Serber functions and the response of a chain of spin pairs

1. The model and the question

Consider a model chain of N = 2p donors in a semiconductor, arranged in p pairs. Each donor binds one electron, described by its spin ½ alone, with operator sᵢ in units of ħ. We assume isotropic exchange between neighbours and no magnetic field:

H = Σⱼ Jⱼ (s₂ⱼ₋₁·s₂ⱼ + ¾) + K Σⱼ s₂ⱼ·s₂ⱼ₊₁.  (1)

The first sum runs over the p pairs and the second over the p − 1 links between them. A positive coupling favours the singlet of its two spins. The reference chain has N = 4, K = 0 and Jⱼ = J, with the assumed value J = 1 meV. All results belong to this model.

We follow two quantities. The gap Δ is the energy of the lowest triplet minus that of the lowest singlet. The quartet yield W is the probability that a triplet state leaves the remaining electrons with total spin 3/2 when the last donor is ionized. Ionization is taken to be sudden and independent of spin, so that it amounts to a trace over spin N.

How do Δ and W respond when one pair is detuned, when the pairs are linked, when both changes are made, and when the chain is lengthened? The energies call for a basis built pair by pair, and the yield for one built spin by spin.

2. Serber functions and their number

We use Clebsch–Gordan coefficients with Condon–Shortley phases and take the lower-numbered sites as the first factor. Sᵢ is the total spin of sites 1 to i, and S = S_N. Functions are counted at a fixed projection M, so that each stands for one multiplet.

A Serber function is formed by coupling each pair to a spin tⱼ = 0 or 1 and then adding the pairs in turn, through the intermediate spins S₂ = t₁, S₄, …, S_N. Each step is unitary, so these functions form an orthonormal basis. The operator s₂ⱼ₋₁·s₂ⱼ + ¾ has the eigenvalue tⱼ(tⱼ + 1)/2 = tⱼ. Hence every pair transposition P(2j−1,2j) = 2s₂ⱼ₋₁·s₂ⱼ + ½ is diagonal, with eigenvalue 2tⱼ − 1, and at K = 0 the Serber functions are eigenfunctions of H with

E = Σⱼ Jⱼ tⱼ.  (2)

Singlet pairs leave the running spin unchanged. If k pairs are triplets, they can be placed in C(p,k) ways, C being the binomial coefficient. The number of functions of spin S is therefore

f(N,S) = Σₖ C(p,k) nₖ(S),  (3)

where k runs from 0 to p and nₖ(S) counts the multiplets of spin S made from k spins 1. The triangle rule gives nₖ₊₁(0) = nₖ(1) and, for S ≥ 1, nₖ₊₁(S) = nₖ(S−1) + nₖ(S) + nₖ(S+1). Listed from S = 0 upward, the values are

k = 0:  1
k = 1:  0, 1
k = 2:  1, 1, 1
k = 3:  1, 3, 2, 1
k = 4:  3, 6, 6, 3, 1

To sum Eq. (3), note that nₖ(S) is the number of states with M = S minus the number with M = S + 1. These numbers are the coefficients of z^M in (z + 1 + 1/z)^k. The binomial theorem turns the sum over k into (z + 2 + 1/z)^p = (√z + 1/√z)^N, so that

f(N,S) = C(N,p−S) − C(N,p−S−1) = (2S + 1) N!/[(p + S + 1)! (p − S)!].  (4)

3. The change to genealogical functions

A genealogical, or Kotani, function is formed by adding one spin at a time and is labelled by the whole path S₂, S₃, …, S_N. Both bases have definite spins at the even sites, so overlaps vanish unless these agree.

Take a block of spin a and two further spins ½, with total spin c. The two spins may be added singly, through an intermediate spin b, or first coupled to t. By the definition of the 6j symbol, written with a semicolon between its rows, the overlap of the two schemes is

U(a,c;b,t) = (−1)^(a+c+1) √[(2b + 1)(2t + 1)] {a ½ b; ½ c t}.

It depends neither on M nor on how the block was built. We can therefore recouple one pair after another, and obtain

⟨Kotani|Serber⟩ = Πⱼ U(S₂ⱼ₋₂, S₂ⱼ; S₂ⱼ₋₁, tⱼ),  j = 2, …, p.  (5)

For c = a ± 1, and for a = c = 0, both b and t are fixed and U = 1. For c = a > 0, whether integer or half-integer, the 6j symbols give

|t=0⟩ = √[(a + 1)/(2a + 1)] |b=a+½⟩ − √[a/(2a + 1)] |b=a−½⟩,
|t=1⟩ = √[a/(2a + 1)] |b=a+½⟩ + √[(a + 1)/(2a + 1)] |b=a−½⟩.  (6)

The weights also follow from a direct argument. The scalar product of the block spin with the first added spin is a/2 for b = a + ½ and −(a + 1)/2 for b = a − ½. Its mean vanishes if that spin belongs to a singlet pair. The weight q of the upper branch then obeys qa = (1 − q)(a + 1), whence q = (a + 1)/(2a + 1).

For N = 4 write the Serber functions as |t₁,t₂⟩ and the Kotani functions as G(S₂,S₃). They are triplets unless a subscript 0 marks a singlet. Equations (5) and (6) give

|1,0⟩ = √(2/3) G(1,3/2) − √(1/3) G(1,½),
|1,1⟩ = √(1/3) G(1,3/2) + √(2/3) G(1,½),
|0,1⟩ = G(0,½),  (7)

together with |0,0⟩₀ = G₀(0,½) and |1,1⟩₀ = G₀(1,½). The two triplets with t₁ = 1 thus carry the weights 2/3 and 1/3.

A trace over spin 4 leaves the distribution of S₃ unchanged, so W is the weight of G(1,3/2). For a normalized state u|1,0⟩ + v|0,1⟩ + w|1,1⟩ with real coefficients,

W = (√2 u + w)²/3.  (8)

4. First change: detuning one pair

Set J₁ = J and J₂ = J + δ, with δ > −J and K = 0.

Reasoning. The change commutes with both pair transpositions, so it moves levels without mixing Serber functions. The cheapest triplet sits on the weaker pair. Strengthening the second pair should leave the gap unchanged, while weakening it should lower the gap by |δ|. In the latter case the first pair is a singlet, and three spins that contain a singlet cannot form a quartet.

Calculation. By Eq. (2), |1,0⟩, |0,1⟩ and |1,1⟩ lie at J, J + δ and 2J + δ above the ground state. Take an assumed size |δ| = 0.5 meV. For positive δ the gap stays at 1 meV, and Eq. (8) gives W = 2/3 for the lowest triplet. For negative δ the gap falls to 0.500 meV and W = 0.

5. Second change: linking equal pairs

Now let δ = 0 and switch on K.

Reasoning. The link has zero mean in any Serber function with a singlet pair, so the ground state has no first-order shift. It does, however, connect the degenerate states |1,0⟩ and |0,1⟩. Each of its two spins turns a singlet into a triplet, or the reverse, with an amplitude of size ½. The level should split by ±K/4, and the gap should fall by |K|/4 for either sign of K.

The split states are equal mixtures of |1,0⟩ and |0,1⟩, so W starts from 1/3. A positive K favours a singlet on sites 2 and 3, which excludes the quartet, and should push W below this value.

Calculation. Write s₂·s₃ = ¼ − |σ⟩⟨σ|, where σ is the one function of given S (0 or 1) and M in which sites 2 and 3 form a singlet. Equation (6) with a = ½ gives σ = (√3/2) G(1,½) − ½ G(0,½), and likewise for S = 0. In the Serber basis,

σ = −½ |1,0⟩ − ½ |0,1⟩ + (1/√2) |1,1⟩,
σ₀ = −½ |0,0⟩₀ + (√3/2) |1,1⟩₀.

We keep δ for later use. The triplet block of H, in the order |1,0⟩, |0,1⟩, |1,1⟩, has the rows

( J,  −K/4,  K/√8 )
( −K/4,  J + δ,  K/√8 )
( K/√8,  K/√8,  2J + δ − K/4 ),  (9)

and the singlet block, in the order |0,0⟩₀, |1,1⟩₀, has the rows

( 0,  K√3/4 )
( K√3/4,  2J + δ − K/2 ).  (10)

At δ = 0 the lower singlet lies at

E₀ = J − K/4 − ½√(4J² − 2JK + K²).

Define |±⟩ = (|1,0⟩ ± |0,1⟩)/√2. The state |−⟩ is orthogonal to σ and is an eigenstate with energy E_A = J + K/4. The state |+⟩ couples to |1,1⟩ with matrix element K/2. The lower of the resulting states is cos θ |+⟩ − sin θ |1,1⟩, with tan 2θ = K/J and |θ| < π/4, and its energy is

E_B = 3J/2 − K/4 − ½√(J² + K²).

The difference E_B − E_A = ½[J − K − √(J² + K²)] has the sign of −K. The lowest triplet is thus B for positive K and A for negative K, and

Δ = E_B − E₀ = J − K/4 − 5K²/(32J) + O(K³)  for K > 0,
Δ = E_A − E₀ = J − |K|/4 + 3K²/(32J) + O(K³)  for K < 0.  (11)

For an assumed size |K| = 0.2 meV, the reasoning predicts a change of −0.0500 meV. The closed forms give −0.0560 meV for the positive link and −0.0464 meV for the negative one. The positive link lowers the gap more, in agreement with the signs of the quadratic terms.

For state B, Eq. (8) gives

W = (cos θ − sin θ)²/3 = [1 − K/√(J² + K²)]/3.  (12)

The positive link therefore lowers the yield of the lowest triplet from 1/3 to 0.268. For a negative link the lowest triplet is |−⟩, and its yield stays at 1/3.

6. Third change: linking detuned pairs

Switch on the same positive link at δ = +0.5 meV.

Reasoning. The lowest triplet |1,0⟩ is now nondegenerate and contains a singlet pair, so its linear shift disappears. Its nearest partner lies δ above it and pushes it down by (K/4)²/δ. We expect the gap to fall by roughly this amount, 0.00500 meV. The wave function still changes in first order, so W should fall linearly from 2/3.

Calculation. Second-order perturbation theory in K at fixed δ > 0, applied to the blocks (9) and (10), gives

Δ − J = −(K²/16) [1/δ + 2/(J + δ) − 3/(2J + δ)] + O(K³).  (13)

The last term in the bracket comes from the lowering of the ground state. The bracket is positive, because both δ and J + δ are smaller than 2J + δ. To first order u = 1 and w = −K/[√8 (J + δ)], so that

W = 2/3 − K/[3(J + δ)] + O(K²).  (14)

These expansions give a gap change of −0.00533 meV and W = 0.622. Diagonalizing the two blocks gives −0.00595 meV and W = 0.609. Detuning has reduced the response of the gap to a fraction 0.11 of that for equal pairs, while the yield keeps a linear response.

The link K runs through both signs in the figure, which shows the gap at J = 1 meV for equal pairs and for δ = +0.5 meV, each with its leading approximation. For equal pairs the triplets A and B cross at K = 0, so the gap has a cusp there, and it lies below J − |K|/4 for positive K and above it for negative K. Detuning removes the degeneracy and replaces the cusp by a smooth maximum, which Eq. (13) describes for small |K|.

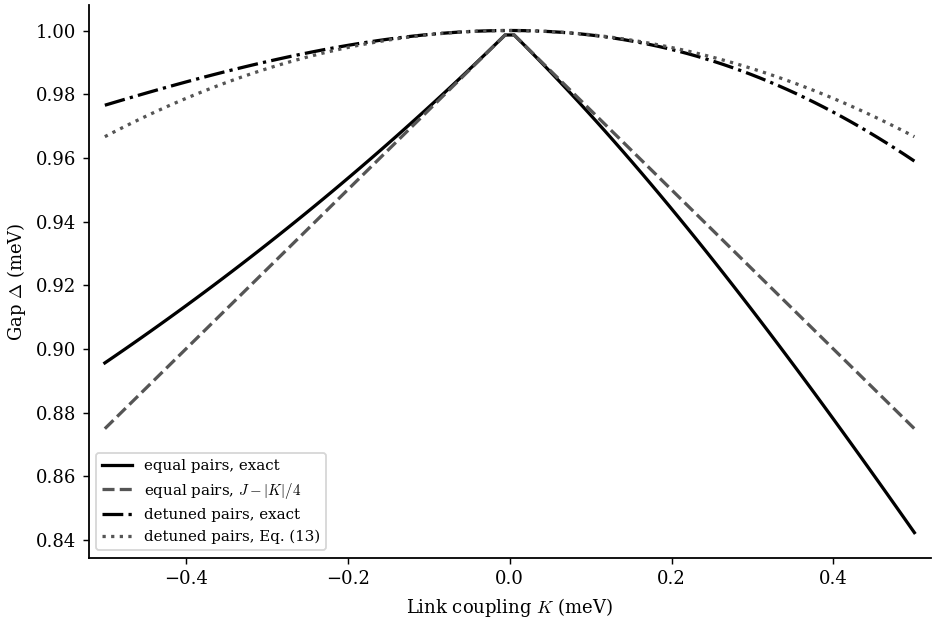

7. Fourth change: lengthening the chain

Return to K = 0 and Jⱼ = J, and increase p.

Reasoning. By Eq. (2) the gap remains J, and the lowest excited level holds p triplets. To find a yield, square Eq. (5) and sum over the unobserved odd-site spins. Every factor but the last sums to one, so W depends on a = S_(N−2) and tₚ alone. For S = 1 it is 0 if a = 0 and 1 if a = 2. For a = 1 it is 2/3 or 1/3, according as the last pair is a singlet or a triplet.

In the lowest excited level, p − 1 triplets have a = 1 and a singlet last pair, and the remaining one has a = 0. Their mean yield is 2(p − 1)/(3p), which grows with length. We expect a rise also for an equal mixture of all triplets, since a = 2 becomes possible from N = 6 on.

Calculation. Each block function with a = 1 produces two triplets whose yields add to one. Each block function with a = 2 produces one triplet of yield one. The mean over all triplets is therefore

⟨W⟩ = [f(N−2,1) + f(N−2,2)]/f(N,1).  (15)

Equation (3) gives f(4,1) = 3, f(4,2) = 1, f(6,1) = 3 + 3 + 3 = 9, f(6,2) = 3 + 2 = 5 and f(8,1) = 4 + 6 + 12 + 6 = 28. The mean yield rises from 1/3 at N = 4 to 0.444 at N = 6 and 0.500 at N = 8.

For general p ≥ 2, Eq. (4) turns the numerator of Eq. (15) into 4(N − 1)!/[(p + 2)! (p − 2)!] and the denominator into 3N!/[(p + 2)! (p − 1)!]. Hence

⟨W⟩ = 2(p − 1)/(3p).

The mixture of all triplets has the same yield as the lowest excited level. Lengthening the chain raises it toward 2/3 and leaves the gap at J.